# Fisher penetration depth along the grain boundaries of a barrier

## The model

**Student:** A diffusion length grows as $t^{1/2}$. Why should copper in a grain boundary of a tungsten barrier advance as $t^{1/4}$?

**Lecturer:** Because the boundary loses atoms through its walls. Take a straight, stationary boundary of width $\delta$ and diffusivity $D_{gb}$, perpendicular to the film surface. Measure the depth $y$ from the surface, and $x$ from a boundary wall into the adjoining grain, where the diffusivity is $D$. The copper is dilute and the coefficients are constant. The film starts free of copper and, until we set a thickness, is infinitely deep.

At the walls, local equilibrium makes the boundary concentration $s$ times the grain concentration, both counted per unit volume; $s$ is the segregation factor. From $t=0$ a source holds the mouth of the boundary at $sc_0$. Let $u(y,t)$ be the boundary concentration divided by $sc_0$, and $g(x,y,t)$ the grain concentration divided by $c_0$, so that $g(0,y,t)=u(y,t)$.

For grains of width $d$ and a penetration depth $\lambda$, we take type B kinetics with deep penetration:

$$s\delta\ll\sqrt{Dt}\ll d,\qquad \sqrt{Dt}\ll\lambda .$$

**Student:** Those are inequalities. What do you do with them?

**Lecturer:** Each motivates one simplification. Since $\sqrt{Dt}\ll d$, we treat each grain as a half-space. Since $\sqrt{Dt}\ll\lambda$, we drop diffusion along $y$ in the grains, including direct entry from the surface, and apply the result at depths beyond $\sqrt{Dt}$. The grains then obey

$$\partial_t g=D\,\partial_x^2 g. \tag{1}$$

With the triple product $P=s\delta D_{gb}$, conservation of atoms in a slice of boundary with two walls gives

$$s\delta\,\partial_t u=P\,\partial_y^2u+2D\,\partial_x g\big|_{x=0}. \tag{2}$$

Finally, the boundary stores as much as a grain layer of thickness $s\delta$, while the grains fill to about $\sqrt{Dt}$. Since $s\delta\ll\sqrt{Dt}$, we drop the left side of (2). That is the quasi-steady premise.

## First route: a flux balance

**Student:** You still cannot solve (2). The gradient at the wall depends on the whole history of $u$.

**Lecturer:** So I add a closure: at each depth, compute the leakage as if the wall had held its present value since $t=0$. For a constant wall value $u$, the solution of (1) is

$$g=u\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad -D\,\partial_xg\big|_{x=0}=\frac{D\,u}{\sqrt{\pi Dt}} .$$

Inserting this flux in the quasi-steady form of (2) gives

$$P\,\partial_y^2u=\frac{2D}{\sqrt{\pi Dt}}\,u,\qquad\text{or}\qquad \partial_y^2u=\frac{u}{\lambda^2},\quad \lambda^2=\frac{P\sqrt{\pi Dt}}{2D}. \tag{3}$$

Time is now a parameter. The bounded solution with $u(0,t)=1$ is Fisher's result:

$$\boxed{u=e^{-y/\lambda},\qquad \lambda=(\pi Dt)^{1/4}\left(\frac{s\delta D_{gb}}{2D}\right)^{1/2}} \tag{4}$$

The leakage coefficient falls as $t^{-1/2}$, and the depth varies as its inverse square root. Hence $\lambda\propto t^{1/4}$.

**Student:** You discarded $\partial_tu$, yet your answer depends on time.

**Lecturer:** Then put the answer into the discarded term. Equation (4) gives $\partial_tu=uy/(4\lambda t)$, so the ratio of storage to leakage is

$$\varepsilon=\frac{s\delta\,\partial_tu}{2Du/\sqrt{\pi Dt}}=\frac{\sqrt\pi}{8}\,\frac{s\delta}{\sqrt{Dt}}\,\frac{y}{\lambda}. \tag{5}$$

Under our premises this is small at depths of order $\lambda$.

## Second route: counting random walks

**Student:** The exponential and the $\pi$ both came from the error-function profile you imposed. Can you get them without it?

**Lecturer:** Follow one atom on a lattice of spacing $a$, which we later send to zero. In a grain it hops along $x$ at the rate $\nu=D/a^2$ in each direction. In the boundary it hops along $y$ at the rate $\nu_b=D_{gb}/a^2$ in each direction, and exits to each side at a rate $\nu_e$. At equilibrium, per unit wall area, the boundary holds $s\delta c_0$ atoms and the first grain layer holds $ac_0$. Detailed balance requires $s\delta\,\nu_e=a\nu$, so

$$\nu_e=\frac{D}{a\,s\delta}.$$

**Student:** One atom gives you a probability. I asked for a concentration.

**Lecturer:** Let $u_i$ be the occupation of site $i$ divided by its equilibrium value, and $w_{ij}$ the hop rate from $i$ to $j$. Detailed balance turns the master equation into

$$\frac{du_i}{dt}=\sum_j w_{ij}\,(u_j-u_i),$$

with $u=1$ at the source and $u=0$ elsewhere at the start. This is also the backward equation, with the same initial and boundary values, for the probability that an atom starting at $i$ reaches the source within time $t$. The two quantities are therefore equal.

The atom's path consists of stretches in the boundary, interrupted by excursions into the grains, each of which ends at the depth where it began. My closure here is to count the atom as arriving if it reaches the source before making any single excursion longer than $t$.

**Student:** Then you need the probability of such a long excursion.

**Lecturer:** Label the boundary 0 and the grain layers $l=1,2,\dots$, and start at $l=1$. Let $B(m)$ be the probability that an unrestricted walk is displaced by $m$ after $2n$ hops. By the reflection principle, the probability of being at $l$ without having touched 0 is $B(l-1)-B(l+1)$. The sum over $l$ telescopes to $B(0)+B(1)$, and $B(1)=0$ for an even number of hops. With Stirling's formula, the probability of not yet having returned is

$$S=\binom{2n}{n}4^{-n}\simeq\frac{1}{\sqrt{\pi n}}\qquad(n\to\infty).$$

In time $t$ the mean number of hops is $2\nu t$, and its relative spread vanishes as $a\to0$. Thus $n=Dt/a^2$ and $S=a/\sqrt{\pi Dt}$. Per unit time spent in the boundary, long excursions begin at the rate

$$k=2\nu_eS=\frac{2D}{s\delta\sqrt{\pi Dt}}, \tag{6}$$

from which the spacing has cancelled.

Let $q_j$ be the probability of arrival from depth $ja$. Short excursions change nothing, so the next event that matters is a hop up, a hop down or a long excursion:

$$(2\nu_b+k)\,q_j=\nu_b\,(q_{j-1}+q_{j+1}),\qquad q_0=1 .$$

The bounded solution is $q_j=e^{-ja/\lambda}$ with

$$\cosh\frac a\lambda=1+\frac{ka^2}{2D_{gb}} .$$

As $a\to0$ this gives $\lambda^2=D_{gb}/k$, and inserting (6) reproduces (4). The atom diffuses normally along the boundary, but for a mean time $1/k$ that grows as $t^{1/2}$. The square root of that time supplies the $t^{1/4}$.

## What each route assumes

**Student:** Two methods agree. Does that prove the profile is exponential?

**Lecturer:** No, because both replace the history by a loss rate. They share the geometry, the constant source, the constant coefficients, linear segregation and the absence of transport along $y$ in the grains. Their further premises correspond as follows.

| Ingredient | Flux balance | Random walk |
|---|---|---|
| Transport | Fick's law | Independent, memoryless hops, with $a\to0$ |
| Exchange at the wall | Local equilibrium | Detailed balance |
| Quasi-steady premise | Storage in the boundary is dropped | Time in the boundary is not counted against $t$ |
| Closure | The present wall value is applied to the whole past | Each excursion is compared with $t$ separately |

The second route also fixes the sign of the error. If a whole journey takes less than $t$, each of its excursions does too, but many short excursions can add up to more than $t$. The closure therefore counts too many arrivals, and $e^{-y/\lambda}$ is an upper bound on the solution of (1) and (2).

**Student:** Then the exponent $1/4$ might be a product of the closure as well.

**Lecturer:** Remove the closure and keep the quasi-steady premise. Denote Laplace transforms in time by a hat, with variable $p$. Equation (1) gives $\hat g=\hat u\,e^{-x\sqrt{p/D}}$, and (2) becomes $P\,\partial_y^2\hat u=2\sqrt{Dp}\,\hat u$. Hence

$$\hat u=\frac1p\exp\!\left[-y\left(\frac{2\sqrt{Dp}}{P}\right)^{1/2}\right],\qquad \int_0^\infty\hat u\,dy=\left(\frac{P}{2\sqrt D}\right)^{1/2}p^{-5/4}.$$

The inverse transform of $p^{-5/4}$ is $t^{1/4}/\Gamma(5/4)$, so the integrated depth is

$$\ell=\int_0^\infty u\,dy=\frac{\lambda}{\pi^{1/4}\,\Gamma(5/4)} .$$

The profile (4) has $\ell/\lambda=1$, whereas this gives 0.829. The $t^{1/4}$ law and the dependence on $P$ and $D$ survive.

The shape changes, however. The first moment transforms to $Pp^{-3/2}/(2\sqrt D)$, so $\int_0^\infty yu\,dy=2\lambda^2/\pi$. That is 0.927 times $\ell^2$, while any profile $e^{-y/\ell}$ gives $\ell^2$ itself. The pure exponential belongs to the closure.

The depth $y$ is measured in the plot in units of $\lambda$, so the curves hold for any fixed $t$, $P$ and $D$ within our premises. The quasi-steady profile without the closure, the inverse transform of $\hat u$, lies below Fisher's $e^{-y/\lambda}$, and their ratio falls with depth. On the logarithmic axis it bends downward, so even the straight line $e^{-y/\ell}$, which has the same integrated depth, overestimates the deep tail.

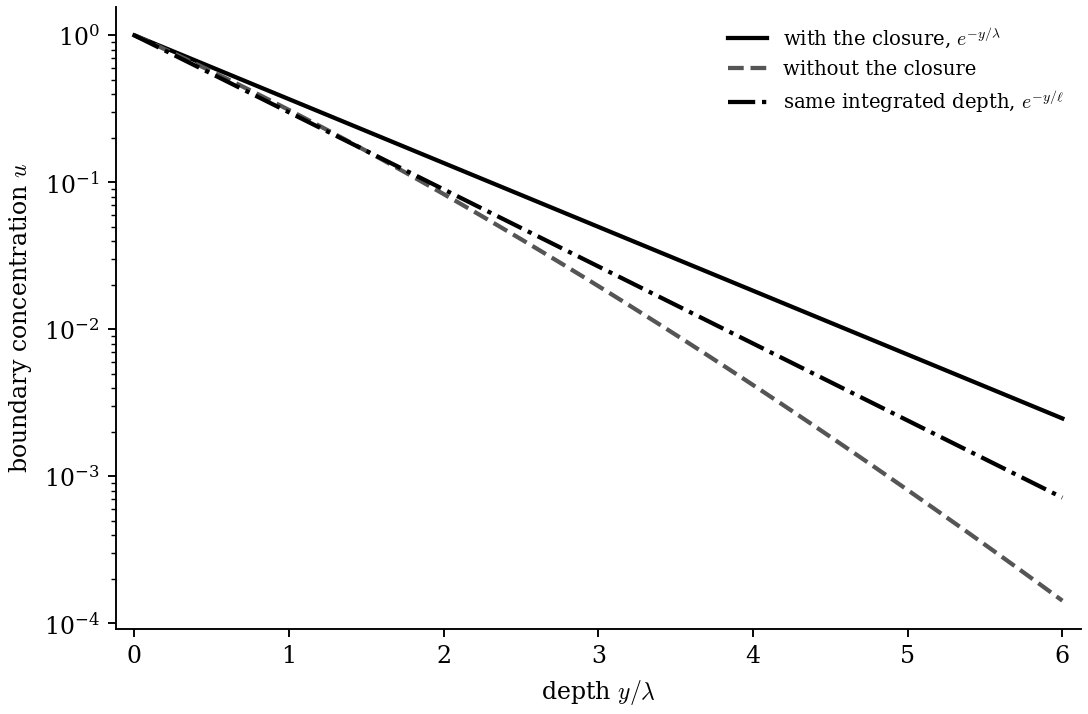

## A model barrier

**Student:** What does this give for copper in 300 nm of tungsten at 1000 K?

**Lecturer:** We treat a model film with assumed parameters at that temperature: $D$ = 10⁻²⁰ m²/s, $D_{gb}$ = 5 × 10⁻¹⁸ m²/s, $\delta$ = 0.5 nm, $s$ = 2 and $d$ = 100 nm. The results are the model's, not measured properties of tungsten.

After 3600 s, $\sqrt{Dt}$ = 6 nm, which lies between $s\delta$ = 1 nm and $d$. Equation (4) gives $\lambda$ = 51.6 nm, and (5) gives $\varepsilon$ = 0.037 at $y=\lambda$. Without the closure, $\ell$ = 42.7 nm.

**Student:** But the film ends at $y=H$, and you took it to be infinitely deep.

**Lecturer:** Take an impermeable back face, so that $\partial_yu=0$ there. Equation (3) then gives

$$u=\frac{\cosh[(H-y)/\lambda]}{\cosh(H/\lambda)},$$

and the back-face value at that time is $u(H)$ = 0.0059. Define failure as $u(H)$ reaching a fraction $f$, so that $\lambda=H/\operatorname{arcosh}(1/f)$. Solving (4) for the time gives

$$t_f=\frac{4D}{\pi P^2}\left[\frac{H}{\operatorname{arcosh}(1/f)}\right]^4 .$$

For $f$ = 0.01 this is 5230 s, when $\sqrt{Dt_f}$ = 7.24 nm still lies between $s\delta$ and $d$. The counting argument holds with a reflecting back face too, so $t_f$ is a lower bound on the failure time that (1) and (2) give. As long as the type B premises hold, doubling the thickness multiplies $t_f$ by 16, and halving the triple product multiplies it by 4.